\paragraph{At ``the three levels''.}
Three electrons in a double quantum dot are taken with total spin $1/2$ and a fixed spin projection. In the charge state $(2,1)$ the pair in the left dot can form a singlet or a triplet. This gives two levels, $|a\rangle$ (singlet) and $|b\rangle$ (triplet), separated by the valley-type splitting $E>0$. From the charge state $(1,2)$ one level $|c\rangle$ is kept. The detuning $e$ is defined as the energy of $|c\rangle$ minus that of $|a\rangle$, so positive $e$ favours $(2,1)$. With the energy of $|a\rangle$ as zero, and in the order $a,b,c$,
\begin{equation}
H=\begin{pmatrix}0&0&D_1\\0&E&D_2\\D_1&D_2&e\end{pmatrix}.
\label{H}
\end{equation}
The phases of $|a\rangle$ and $|b\rangle$ can be chosen so that both tunnel elements are positive. The qubit consists of the two lowest eigenstates, with energies $\lambda_0<\lambda_1$ and gap $W=\lambda_1-\lambda_0$. A first-order sweet spot is a detuning at which $dW/de=0$, with $E$, $D_1$ and $D_2$ held fixed.

The numbers below belong to a model of a Si/SiGe hybrid qubit with the given splitting $E$ = 50~$\mu$eV and the assumed tunnel elements $D_1$ = 10~$\mu$eV and $D_2$ = 8~$\mu$eV.

\paragraph{At ``the two lowest eigenstates''.}
The order of the levels can be settled before any expansion. The eigenvalues are the zeros of
\begin{equation}
P(\lambda)=\lambda(\lambda-E)(\lambda-e)-D_1^2(\lambda-E)-D_2^2\lambda .
\label{P}
\end{equation}
Here $P(0)=D_1^2E>0$ and $P(E)=-D_2^2E<0$, while $P\to-\infty$ for $\lambda\to-\infty$ and $P\to+\infty$ for $\lambda\to+\infty$. Hence, at every detuning,
\begin{equation}
\lambda_0<0<\lambda_1<E<\lambda_2 .
\label{order}
\end{equation}
The three levels never cross, and the upper qubit level stays below $E$.

\paragraph{At ``the slope of the gap''.}
The detuning enters $H$ through the single term $e\,|c\rangle\langle c|$. The Hellmann--Feynman theorem, applied to nondegenerate normalised eigenstates, gives $d\lambda_k/de=p_k$, where $p_k$ is the population of $|c\rangle$ in eigenstate $k$. The first two rows of the eigenvalue equation express the amplitudes on $|a\rangle$ and $|b\rangle$ as $D_1/\lambda_k$ and $D_2/(\lambda_k-E)$ times the amplitude on $|c\rangle$. Normalisation then yields
\begin{equation}
\frac{dW}{de}=p_1-p_0,\qquad
p_k=\left[1+\frac{D_1^2}{\lambda_k^2}+\frac{D_2^2}{(\lambda_k-E)^2}\right]^{-1}.
\label{HF}
\end{equation}
A sweet spot is therefore a detuning at which both qubit states carry the same population of the other charge state. This criterion uses no perturbation theory and can test any proposed root.

\paragraph{At ``second-order theory''.}
Let $e>E$, so that the uncoupled levels are ordered $0<E<e$, and let the tunnel elements be small. The level $|a\rangle$ is pushed down by $D_1^2/e$ and the level $|b\rangle$ by $D_2^2/(e-E)$. To second order the gap is
\begin{equation}
W_2(e)=E+\frac{D_1^2}{e}-\frac{D_2^2}{e-E},\qquad e>E .
\label{W2}
\end{equation}
The restriction $e>E$ belongs to the formula. It ensures that the two perturbed levels are the two lowest ones.

\paragraph{Wrong attempt: the next derivation ends in a false sweet spot.}
Differentiate the gap and set the slope to zero:
\begin{equation}
\frac{D_2^2}{(e-E)^2}-\frac{D_1^2}{e^2}=0 .
\end{equation}
Clear the denominators:
\begin{equation}
D_2^2e^2=D_1^2(e-E)^2 .
\end{equation}
This quadratic equation has the roots
\begin{equation}
e_-=\frac{D_1E}{D_1+D_2},\qquad e_+=\frac{D_1E}{D_1-D_2}.
\label{roots}
\end{equation}
Both are positive for $D_1>D_2>0$, so both are accepted as sweet spots. The smaller one needs less detuning and is chosen as the operating point. In the model this gives the wrong answer $e_-$ = 27.8~$\mu$eV, where the gap is claimed to be insensitive to detuning to first order.

\paragraph{The symptom.}
Insert $e_-$ into the second-order energy of $|b\rangle$. Since $e_-<E$, the term $-D_2^2/(e_--E)$ is positive, and the supposed upper qubit level lies above $E$. The ordering \eqref{order} puts $\lambda_1$ below $E$. The formula thus describes some other level.

The gap shows the same contradiction. At $e_-$ the second-order expression becomes
\begin{equation}
E+\frac{D_1^2}{e_-}+\frac{D_2^2}{E-e_-}=E+\frac{(D_1+D_2)^2}{E},
\end{equation}
which is 56.5~$\mu$eV. Diagonalising \eqref{H} at the same detuning gives $W$ = 31.7~$\mu$eV.

The populations decide the matter. At $e_-$ equation \eqref{HF} gives $p_0$ = 0.100 and $p_1$ = 0.793, so the slope is $dW/de$ = 0.693. A sweet spot would require zero.

\paragraph{The faulty line.}
The algebra leading to \eqref{roots} is correct. The fault is the sentence that accepts both roots because both are positive. The premise was $e>E$, with $e$ and $e-E$ large compared with the tunnel elements, and the smaller root has
\begin{equation}
e_--E=-\frac{D_2E}{D_1+D_2}<0 .
\end{equation}
It lies between the two charge anticrossings, which the uncoupled levels place at $e=0$ and $e=E$. Its distances from them, each measured in the tunnel element that acts there, are equal:
\begin{equation}
\frac{e_-}{D_1}=\frac{E-e_-}{D_2}=\frac{E}{D_1+D_2}.
\end{equation}
In the model this ratio is 2.78, against 25 for the corresponding ratio at $e_+$.

Smaller tunnel elements do not rescue the root. If both are reduced at a fixed ratio, $e_-$ stays where it is and the expansion becomes accurate, but the uncoupled order there is $a,c,b$. The expression then describes $\lambda_2-\lambda_0$, the gap between the lowest and the highest level. The qubit gap at the same point connects states that are mainly $|a\rangle$ and $|c\rangle$, and its slope tends to 1.

\paragraph{The mended derivation.}
Keep $e>E$ and factor the slope before solving:
\begin{equation}
\frac{dW_2}{de}=
\left(\frac{D_2}{e-E}-\frac{D_1}{e}\right)
\left(\frac{D_2}{e-E}+\frac{D_1}{e}\right).
\label{factor}
\end{equation}
The second factor is positive throughout the permitted range, so it supplies no root. The first factor vanishes when $D_2e=D_1(e-E)$, that is, when $(D_1-D_2)e=D_1E$. For $D_1>D_2>0$ the result is
\begin{equation}
e_+=\frac{D_1E}{D_1-D_2},\qquad
e_+-E=\frac{D_2E}{D_1-D_2}>0 .
\label{result}
\end{equation}
For $D_1\le D_2$ there is no root, because $1/(e-E)>1/e$ keeps the first factor positive. The condition $D_1>D_2$ is therefore needed for this second-order sweet spot.

In the model $e_+$ = 250~$\mu$eV.

\paragraph{At ``the slope vanishes'': what balances what.}
Define $r=(D_1-D_2)/E$. Equation \eqref{result} gives
\begin{equation}
\frac{D_1}{e_+}=\frac{D_2}{e_+-E}=r .
\end{equation}
To leading order each qubit state carries the population $r^2$ of $|c\rangle$, in agreement with the criterion $p_0=p_1$. The level $|b\rangle$ is closer to $|c\rangle$ than $|a\rangle$ is, and its weaker tunnel element compensates for this. In the model $r^2$ is 0.160\,\%.

The gap at this point and its curvature follow from \eqref{W2}:
\begin{equation}
W_2(e_+)=E+\frac{(D_1-D_2)^2}{E},\qquad
\left.\frac{d^2W_2}{de^2}\right|_{e_+}
=-\frac{2(D_1-D_2)^4}{E^3D_1D_2}.
\label{curv}
\end{equation}
The curvature is negative, so the gap has a maximum there.

\paragraph{At ``large detuning'': the missing condition.}
The ratios $e_+/D_1$ and $(e_+-E)/D_2$ both equal $1/r$. They are large when $D_1-D_2\ll E$, even if $D_1$ and $D_2$ themselves are not small compared with $E$. The next order of the expansion shows that this does not suffice.

For nonzero $\lambda$ and $\lambda-E$, the condition $P(\lambda)=0$ can be written in two forms:
\begin{equation}
\lambda=\frac{D_1^2}{\lambda-e-D_2^2/(\lambda-E)},\qquad
\lambda-E=\frac{D_2^2}{\lambda-e-D_1^2/\lambda}.
\end{equation}
Put the second-order energy of $|a\rangle$ into the right side of the first form and that of $|b\rangle$ into the right side of the second. Expansion to fourth order in the tunnel elements gives
\begin{align}
\lambda_0&=-\frac{D_1^2}{e}+\frac{D_1^4}{e^3}-\frac{D_1^2D_2^2}{e^2E}+\dots,\\
\lambda_1&=E-\frac{D_2^2}{e-E}+\frac{D_2^4}{(e-E)^3}+\frac{D_1^2D_2^2}{(e-E)^2E}+\dots
\end{align}
The terms with $1/E$ describe the repulsion between $|a\rangle$ and $|b\rangle$, which are coupled through $|c\rangle$. Now differentiate the fourth-order part of $\lambda_1-\lambda_0$ at $e_+$. The terms $-3D_2^4/(e-E)^4$ and $+3D_1^4/e^4$ cancel, since each has magnitude $3r^4$. What remains is
\begin{equation}
-\frac{2D_1^2D_2^2}{E}\left[\frac{1}{(e_+-E)^3}+\frac{1}{e_+^3}\right]
=-\frac{2r^3(D_1^3+D_2^3)}{E\,D_1D_2}.
\end{equation}
Dividing by the curvature \eqref{curv} and reversing the sign gives the leading displacement of the sweet spot:
\begin{equation}
\delta e=-\frac{D_1^3+D_2^3}{E(D_1-D_2)},\qquad
\frac{\delta e}{e_+}=-\frac{D_1^3+D_2^3}{D_1E^2}.
\label{shift}
\end{equation}

A chosen example exposes the gap in the usual-looking condition. Take $D_1=E$ and $D_2$ = 0.9$\,E$. Both distance ratios are then 10, yet $\delta e/e_+$ is −1.73. The correction exceeds the result in magnitude, and the second-order root cannot be trusted.

The displacement must also be small compared with the distance $e_+-E$ to the nearer anticrossing. This gives the condition
\begin{equation}
\frac{D_1^3+D_2^3}{D_2E^2}\ll1 .
\label{cond}
\end{equation}
Because $D_1>D_2$, the left side is larger than $D_1^2/E^2$. Condition \eqref{cond} therefore implies $D_1\ll E$, and with it $r\ll1$. It covers both distance requirements at once. In the model its left side is 0.0756.

The limit has a simple form. Hold $E$ and $D_1/D_2$ fixed and let both tunnel elements tend to zero. The root $e_+$ does not move, and the displacement \eqref{shift} vanishes as the square of the tunnel elements.

\paragraph{At ``diagonalise to check''.}
The gap of the three-level model has a closed form that can be differentiated directly. Let $m=(E+e)/3$ be the mean eigenvalue, and define
\begin{align}
s^2&=\tfrac16\left[m^2+(E-m)^2+(e-m)^2+2D_1^2+2D_2^2\right],\\
d&=-m(E-m)(e-m)+mD_2^2-(E-m)D_1^2 .
\end{align}
Here $d$ is the determinant of $H-m$. The shifted eigenvalues $z=\lambda-m$ obey $z^3-3s^2z-d=0$. With $z=2s\cos\theta$ this becomes $\cos3\theta=d/(2s^3)$. The three solutions are $\theta=\varphi$ and $\theta=\varphi\pm2\pi/3$, where $\varphi=\tfrac13\arccos[d/(2s^3)]$. The difference of the two lower eigenvalues is
\begin{equation}
W=2\sqrt3\,s\sin\varphi .
\label{trig}
\end{equation}
Setting the derivative of \eqref{trig} to zero numerically near $e_+$ gives a sweet spot at 235~$\mu$eV. The second-order value is 250~$\mu$eV, and adding $\delta e$ changes it to 235~$\mu$eV.

\paragraph{At ``but there is a stationary point near the anticrossing''.}
There is one, and it is not $e_-$. For $e\to-\infty$ the ground state tends to $|c\rangle$ and the next state to $|a\rangle$, so the slope $p_1-p_0$ tends to $-1$. At $e_-$ the slope in the model is positive. The levels do not cross, so the slope is continuous and must vanish somewhere below $e_-$. Equation \eqref{trig} places this zero at $e$ = 1.44~$\mu$eV. Both qubit states there have a population 0.486 of $|c\rangle$. This point comes from strong mixing of the charge states, and the second-order formula does not locate it.

The qubit gap is still rising steeply where the detuning passes $e_-$. The curve is $W$ from \eqref{trig} against $e$, with $E$ = 50~$\mu$eV, $D_1$ = 10~$\mu$eV and $D_2$ = 8~$\mu$eV held fixed, and the vertical lines mark the two roots \eqref{roots}. The minimum near the anticrossing lies to the left of $e_-$, while at $e_+$ the curve is almost flat.

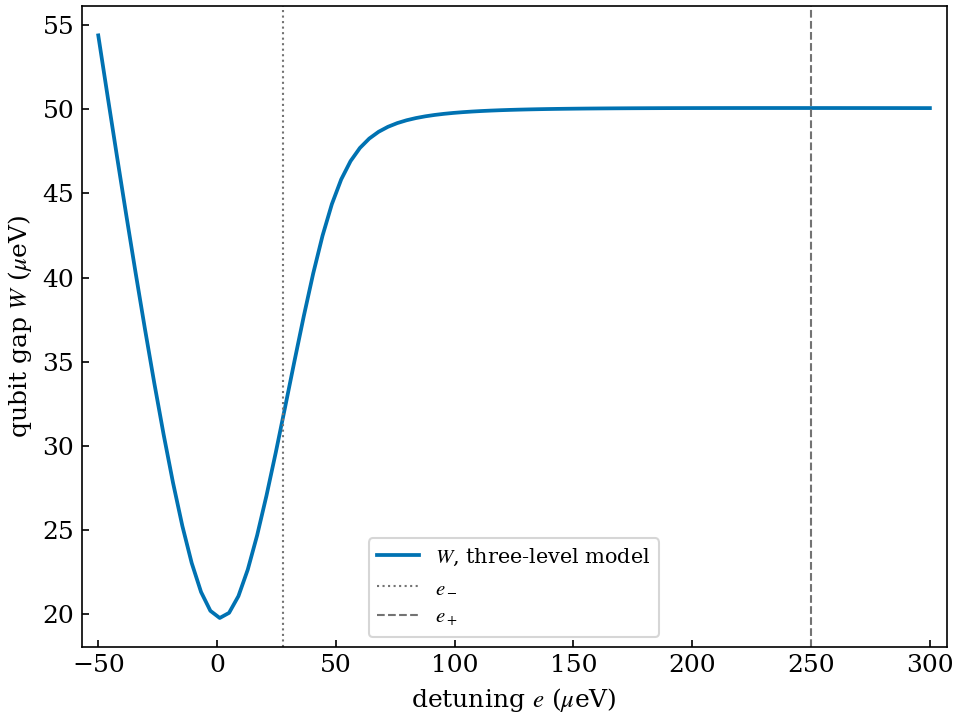

\paragraph{The size of the error.}
The two roots differ by
\begin{equation}
e_+-e_-=\frac{2D_1D_2E}{D_1^2-D_2^2},
\end{equation}
which is 222~$\mu$eV in the model. The wrong operating point is too low by this amount relative to the second-order result.

The consequence for the qubit frequency $W/h$ follows from the slope of \eqref{trig}. Let the detuning be offset by a given 1~$\mu$eV. To first order in the offset, the frequency at $e_-$ changes by 168~MHz. At $e_+$ the magnitude of the corresponding change is 11.5~kHz. That remainder is not zero because $e_+$ is the second-order position of the sweet spot. The wrong root was chosen for its protection against detuning shifts, and in this model it leaves the frequency more sensitive to them by a factor of 1.45 × 10⁴.